# Length independence of the π-shift heater power

## The claim and its premises

**Student:** A heater twice as long has twice as much guide to keep warm, and twice the area through which heat leaks away. How can the power that shifts the optical phase by $\pi$ be the same for both?

**Lecturer:** The longer heater also acts on twice the optical path, so it needs half the temperature rise. We shall show that the phase shift and the heat flow to the sink are both proportional to one quantity, the integral of the temperature rise along the guide. Their ratio then contains no heater length. Provided that no heat leaves through the ends, the result is

$$P_\pi=\frac{\lambda\,g}{2\,dn_{\rm eff}/dT}.$$

Here $\lambda$ is the vacuum wavelength, $n_{\rm eff}$ is the effective index of the guided mode, and $g$ is the thermal conductance per unit length from the guide to the sink, in W/(m K).

**Student:** A conductance per length presupposes one temperature for each cross-section and a definite path for the heat. What structure are you assuming?

**Lecturer:** Let $x$ run along the guide, $y$ across it and $z$ upward. Two deep air trenches, cut down to the substrate, leave between them a dielectric wall of width $w$ and height $h$. The top of the wall is covered by what I call the cap: the silicon core of cross-sectional area $A$, its cladding and the heater. The model has five premises.

1. The state is steady, heat conduction obeys Fourier's law with conductivities independent of temperature, and the cross-section is the same at every $x$.
2. The cap has a single temperature $T_0+\theta(x)$ at each $x$. It conducts along $x$ through its core, of conductivity $\kappa_{\rm Si}$, and we write $K=\kappa_{\rm Si}A$. The whole heater power $P$ enters the cap, at a rate $p(x)$ per unit length, and the light deposits no heat.
3. The substrate is the heat sink and stays at $T_0$. The trench faces and the free top and sides of the cap pass no heat.
4. The wall, of conductivity $\kappa_d$, conducts vertically but not along $x$.
5. The light travels in a single mode confined to the cap, without reflection, and gains the phase $2\pi n_{\rm eff}\,dx/\lambda$ in each element $dx$. Lengths are fixed, and $n_{\rm eff}=n_0+\beta\theta$, where $n_0$ is the index at $T_0$ and $\beta=dn_{\rm eff}/dT$ is a positive constant.

## The optical half

**Student:** Start with the phase. The temperature can vary along the guide, so which temperature does the light respond to?

**Lecturer:** It responds to the sum of the local contributions. Let the guide run from $x_1$ to $x_2$, and define $\Delta\varphi$ as the phase with the heater on minus the phase with the heater off. By premise 5,

$$\Delta\varphi=\frac{2\pi}{\lambda}\int_{x_1}^{x_2}\left(n_{\rm eff}-n_0\right)dx=\frac{2\pi\beta}{\lambda}\,S,\qquad S\equiv\int_{x_1}^{x_2}\theta(x)\,dx. \tag{1}$$

Two temperature profiles with the same integral $S$ therefore give the same phase shift. Setting $\Delta\varphi=\pi$ gives the integral that the heater must supply:

$$S_\pi=\frac{\lambda}{2\beta}. \tag{2}$$

**Student:** Part of the mode lies in the cladding, and the guide is dispersive. Shouldn't a confinement factor and the group index appear in (2)?

**Lecturer:** The coefficient $\beta$ belongs to the mode: it is the change of the effective index when core and cladding warm together. The sharing of the field between them is thus already contained in it. The group index involves a derivative with respect to wavelength, and (1) compares two states at the same wavelength, so no such derivative arises.

## The thermal half

**Student:** Then derive $g$. Why should the heat loss be proportional to the local temperature rise?

**Lecturer:** By premises 1 and 4, the downward heat flux in the wall is the same at every height, so the temperature is linear in $z$. The rise is zero at the substrate, $z=0$, and equals $\theta(x)$ at the top, $z=h$. Fourier's law gives a downward flux $\kappa_d\theta/h$ per unit area. A slice of length $dx$ has the area $w\,dx$, and none of the flux escapes into the trenches. The slice therefore loses the power $g\theta\,dx$, with

$$g=\frac{\kappa_d\,w}{h}. \tag{3}$$

The trenches enter by fixing the width $w$ of the path to the sink.

**Student:** That leaves out the silicon, which carries heat along the guide.

**Lecturer:** We include it now. The heat current in the core, counted positive toward increasing $x$, is $J=-K\theta'$, where a prime denotes $d/dx$. In the steady state, what enters a slice of the cap equals what leaves it:

$$J(x)+p\,dx=J(x+dx)+g\theta\,dx.$$

Dividing by $dx$ and inserting $J$ gives

$$-K\theta''+g\theta=p(x). \tag{4}$$

The two coefficients define a thermal decay length,

$$\ell=\sqrt{K/g}, \tag{5}$$

and where $p=0$ the solutions of (4) are $e^{\pm x/\ell}$.

**Student:** A second-order equation needs two boundary conditions. Which do you take?

**Lecturer:** We shall treat three cases. At an *insulated* end, $J=0$. In a *continuing* guide, the same cross-section extends to infinity on both sides, and $\theta$ and $\theta'$ vanish there. At an *anchored* end, the outward heat current is $G\theta$, where $G$ is a conductance from that end to the sink.

In each case the solution is unique. The difference $\delta$ of two solutions obeys (4) with $p=0$. Multiply that equation by $\delta$ and integrate by parts:

$$\int_{x_1}^{x_2}\left(K\delta'^2+g\delta^2\right)dx+G\left[\delta(x_1)^2+\delta(x_2)^2\right]=0,$$

with the last term absent in the first two cases. No term is negative, so $\delta=0$. Any solution we construct is therefore the solution.

## The cancellation

**Student:** Take the simplest case, a guide of length $L$ with insulated ends, heated uniformly. Where does $L$ drop out?

**Lecturer:** Here $p=P/L$, and the constant

$$\theta=\frac{P}{gL}$$

satisfies both (4) and the end conditions. Its integral is $S=\theta L=P/g$. Equating this to (2) gives the $\pi$-shift power, which I shall call $P_0$:

$$P_0=\frac{\lambda g}{2\beta}. \tag{6}$$

The temperature rise at this power is

$$\theta_\pi=\frac{\lambda}{2\beta L}. \tag{7}$$

Your opening objection is the statement that the total conductance $gL$ grows in proportion to $L$. The required rise falls as $1/L$, and the power is the product of the two.

**Student:** Then length buys nothing, and I could make the heater as short as I please.

**Lecturer:** Length buys a lower temperature. If the rise may not exceed some value $\theta_{\max}$, then (7) requires $L\ge\lambda/(2\beta\theta_{\max})$. The same inequality applies if $\theta_{\max}$ marks the range over which you are prepared to assume constant $\beta$ and constant conductivities.

## Heat that spreads along the guide

**Student:** You chose a case with no temperature gradient, so $K$ never acted. If the guide continues beyond the heater, heat runs out along the silicon and the heated section is cooler than $P/(gL)$. That must cost power.

**Lecturer:** Test that by integrating (4) over the whole guide, for an arbitrary heating profile. The first term integrates to the difference of the end currents, so

$$P=gS+Q,\qquad Q=J(x_2)-J(x_1), \tag{8}$$

where $Q$ is the total power leaving through the two ends. Eliminating $S$ between (8) and (1) gives

$$\Delta\varphi=\frac{2\pi\beta}{\lambda g}\,(P-Q).$$

Equation (4) and the end conditions are linear, so for a given shape of $p(x)$ the temperature and $Q$ both scale with $P$. The end-loss fraction $f=Q/P$ is then independent of the power, and

$$P_\pi=\frac{P_0}{1-f}. \tag{9}$$

For insulated ends and for the continuing guide, $Q=0$. In both cases $P_\pi=P_0$, whatever the length of the heater, the shape of $p(x)$ or the value of $K$.

**Student:** But the heated section does get cooler. Show me where the missing phase is made up.

**Lecturer:** Put a uniform heater on $|x|<L/2$ in the continuing guide, with $p=P/L$, and define

$$u=\frac{L}{2\ell}.$$

The problem is symmetric in $x$. Under the heater we therefore try $\theta=(p/g)\,[1-C\cosh(x/\ell)]$, and outside it the decaying form $\theta=(p/g)\,D\,e^{-|x|/\ell}$. The temperature and the heat current are continuous at $x=L/2$, which gives

$$1-C\cosh u=De^{-u},\qquad C\sinh u=De^{-u}.$$

Subtracting yields $C(\cosh u+\sinh u)=1$. Hence $C=e^{-u}$ and $D=\sinh u$, and

$$\theta(x)=\frac{p}{g}\times\begin{cases}1-e^{-u}\cosh(x/\ell), & |x|\le L/2,\\ \sinh u\;e^{-|x|/\ell}, & |x|\ge L/2.\end{cases} \tag{10}$$

Now integrate the two regions separately:

$$S_{\rm in}=\frac{p}{g}\left(L-2\ell e^{-u}\sinh u\right),\qquad S_{\rm out}=\frac{p}{g}\,2\ell e^{-u}\sinh u.$$

The deficit under the heater equals the contribution of the two tails, and the sum is $pL/g=P/g$. Heat that has moved along the core must still reach the sink through the conductance $g$. To do so it warms another piece of the guide, and the light passes through that piece too. The share of the phase collected outside the heater is

$$s=\frac{S_{\rm out}}{S_{\rm in}+S_{\rm out}}=\frac{1-e^{-2u}}{2u}. \tag{11}$$

**Student:** For a very short heater, (7) diverges. Does the temperature diverge here too?

**Lecturer:** It stays finite. Setting $x=0$ and $P=P_0$ in (10) gives the peak rise

$$\theta_{\rm peak}=\frac{\lambda}{2\beta L}\left(1-e^{-u}\right). \tag{12}$$

As $L\to0$ this tends to $\lambda/(4\beta\ell)$, and $s$ tends to 1. The tails then supply the whole phase shift, and the power is still $P_0$.

**Student:** I still distrust premise 4. An isotropic dielectric conducts along $x$ as well as along $z$, so the loss from a slice need not be $g\theta(x)$.

**Lecturer:** Then drop premise 4 for a moment. Let $\vartheta(x,y,z)$ be the temperature rise in an isotropic wall. By premise 1 it obeys Laplace's equation,

$$\partial_x^2\vartheta+\partial_y^2\vartheta+\partial_z^2\vartheta=0.$$

Integrate this over a horizontal section of the wall, and write $\Theta(z)=\iint\vartheta\,dx\,dy$. The $y$ term reduces to the normal gradients at the trench faces, which vanish by premise 3. The $x$ term reduces to the normal gradients at the ends, which vanish if the end faces are insulated or if the guide continues until the disturbance has died away. What remains is $d^2\Theta/dz^2=0$.

At the substrate $\Theta=0$, and at the top $\Theta=wS$, because there $\vartheta=\theta(x)$. Therefore $\Theta=wSz/h$, and the total power entering the substrate is

$$\kappa_d\,\frac{d\Theta}{dz}=\frac{\kappa_d w}{h}\,S=gS.$$

With no other exit for the heat, this equals $P$. We recover $S=P/g$ and hence (6), with the same $g$ as in (3). The local profile (10) uses premise 4, but the power $P_0$ does not need it.

## Heat that leaves through the ends

**Student:** So what spoils the result is heat that reaches the sink without passing through $g$. Suppose the trenched section has length $L$ and its ends are tied to the sink. How large is the penalty?

**Lecturer:** Restore premise 4, heat the section uniformly, and anchor each end through a conductance $G$. We take the guide beyond the anchors to stay at $T_0$, so that it adds no phase shift. The symmetric solution of (4) can be written

$$\theta(x)=\frac{p}{g}\left[1-B\,\frac{\cosh(x/\ell)}{\cosh u}\right].$$

The condition at $x=L/2$ is $-K\theta'=G\theta$. Since $K/\ell=g\ell$ by (5), it reads

$$g\ell\,B\tanh u=G\,(1-B),$$

and so

$$B=\frac{G}{G+g\ell\tanh u}. \tag{13}$$

The constant $B$ runs from 0 for insulated ends to 1 in the limit $G\to\infty$. In that limit the ends are held at $T_0$, and I shall call them *clamped*.

Each end carries away the current $-K\theta'(L/2)=p\ell B\tanh u$. Thus $Q=2p\ell B\tanh u$, and division by $P=pL$ gives $f=B\tanh u/u$. Equation (9) becomes

$$P_\pi=\frac{\lambda g}{2\beta}\left[1-B\,\frac{\tanh u}{u}\right]^{-1}. \tag{14}$$

**Student:** That depends on $L$. You need a criterion that tells me when I may ignore the dependence without knowing $G$.

**Lecturer:** Because $0\le B\le1$ and $\tanh u<1$, the end-loss fraction obeys $f<1/u=2\ell/L$. In other words, each end removes less than the power delivered to one decay length. For $L>2\ell$ it follows that

$$P_0\le P_\pi<\frac{P_0}{1-2\ell/L}.$$

Suppose you tolerate a relative excess $\varepsilon$ over $P_0$. The excess is $f/(1-f)$, which stays below $\varepsilon$ when $f<\varepsilon/(1+\varepsilon)$. A sufficient condition, for any $G$, is therefore

$$L\ge L_\varepsilon=2\ell\left(1+\frac1\varepsilon\right). \tag{15}$$

**Student:** And what happens at the other extreme, a clamped section much shorter than $\ell$?

**Lecturer:** For small $u$, the expansion $\tanh u=u-u^3/3+\dots$ turns the bracket in (14), with $B=1$, into $u^2/3$ at leading order. Then

$$P_\pi\simeq\frac{3P_0}{u^2}=\frac{6\lambda K}{\beta L^2}\qquad(L\ll\ell). \tag{16}$$

The conductance $g$ has cancelled, and the power rises as $1/L^2$. In this limit the heat leaves through the core, so better insulation of the wall does not lower the leading term.

**Student:** Then moving the trenches closer together works against length independence.

**Lecturer:** It does, for anchored ends. At fixed $K$, halving $w$ halves $g$ and therefore halves $P_0$. It also multiplies $\ell$, and with it $L_\varepsilon$, by $\sqrt2$. The better insulated guide must be longer to meet the same criterion (15).

## A numerical illustration

**Student:** Put in numbers, so that I can see whether the ends matter for a given heater.

**Lecturer:** Take a vacuum wavelength of 1550 nm. For the model guide, assume a silicon core 500 nm wide and 220 nm thick, on a wall of assumed width 2 µm and assumed height 3 µm. Assume also a wall conductivity of 1.4 W/(m K) and a modal coefficient $\beta$ of 2 × 10⁻⁴ per kelvin. To the core we assign the conductivity of bulk silicon, 130 W/(m K), a compiled value from the Ioffe Institute. The results rest on the assumed parameters and are those of the model.

Equation (3) gives $g$ = 0.933 W/(m K). Equation (2) requires a temperature integral $S_\pi$ = 3875 K µm. Their product is the power (6):

$P_0$ = 3.62 mW.

The core has $K$ = 1.43 × 10⁻¹¹ W m/K, so the decay length (5) is $\ell$ = 3.91 µm. The table compares three uniform heaters, using (7) for insulated ends, (11) and (12) for the continuing guide, and (14) with $B=1$ for clamped ends.

| Quantity | $L$ = 50 µm | $L$ = 200 µm | $L$ = 1000 µm |
|---|---|---|---|
| Insulated ends or continuing guide: $P_\pi$ (mW) | 3.62 | 3.62 | 3.62 |
| Insulated ends: rise $\theta_\pi$ (K) | 77.5 | 19.4 | 3.88 |
| Continuing guide: peak rise (K) | 77.4 | 19.4 | 3.88 |
| Continuing guide: phase share in the tails (%) | 7.83 | 1.96 | 0.391 |
| Clamped ends: $P_\pi$ (mW) | 4.29 | 3.76 | 3.65 |
| Clamped ends: excess over $P_0$ (%) | 18.6 | 4.07 | 0.789 |

**Student:** So between the shortest and the longest heater the rise $\theta_\pi$ falls by a factor of 20 at the same power. In the continuing guide, the shortest heater produces 7.83% of its phase shift outside itself and pays nothing for it. With clamped ends, that same heater needs 18.6% more power.

**Lecturer:** Yes, and (15) tells you how long a section removes that penalty to a chosen tolerance. For $\varepsilon$ = 1%, it gives $L_\varepsilon$ = 791 µm, which the longest of the three heaters exceeds. Every uniformly heated section of this model guide at least that long needs 3.62 mW for a $\pi$ shift, to within that tolerance, whatever the conductance of its anchors.

The three upper curves in the figure settle onto one flat line as the heater grows longer, and beyond $L_\varepsilon$ they all lie within 1% of it. They show the power (14) against $L$ for clamped ends and for anchors with $G=g\ell$ and $G=g\ell/4$, at fixed $g$ = 0.933 W/(m K) and $\ell$ = 3.91 µm, while the flat line is the power $P_0$ for insulated ends or the continuing guide. A weaker anchor costs less at every length, but once $L$ falls below $2\ell$ even the weakest of the three needs well above $P_0$.

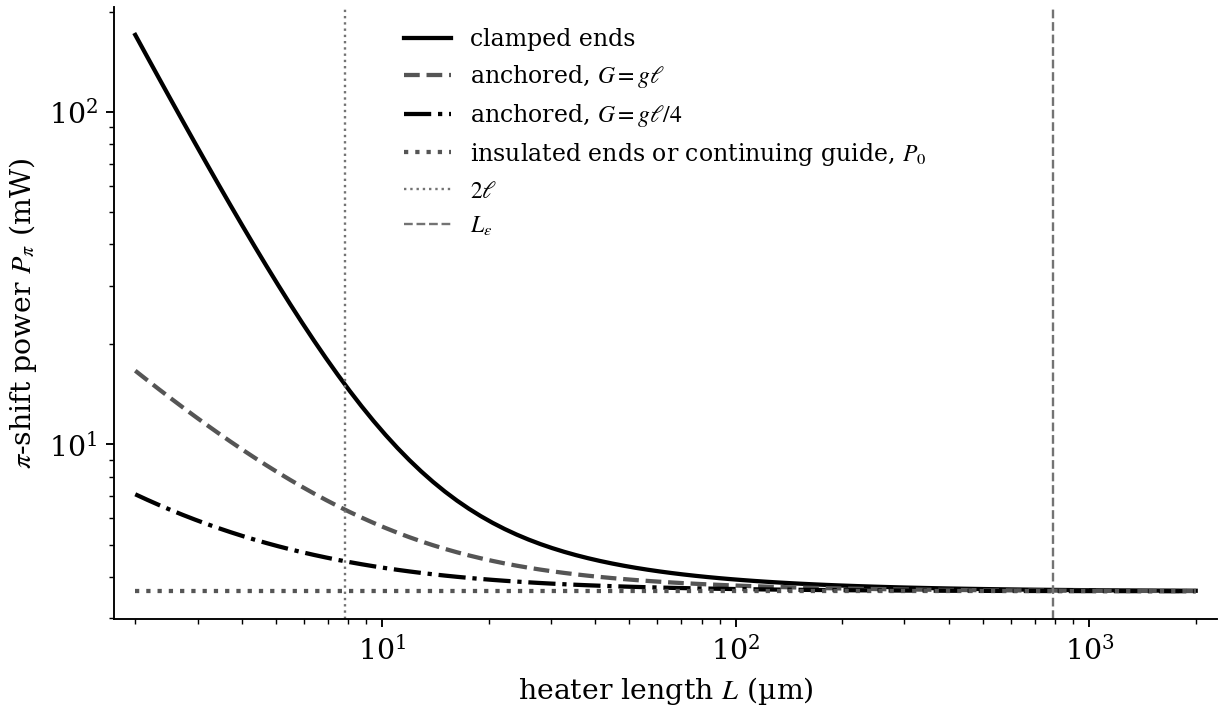

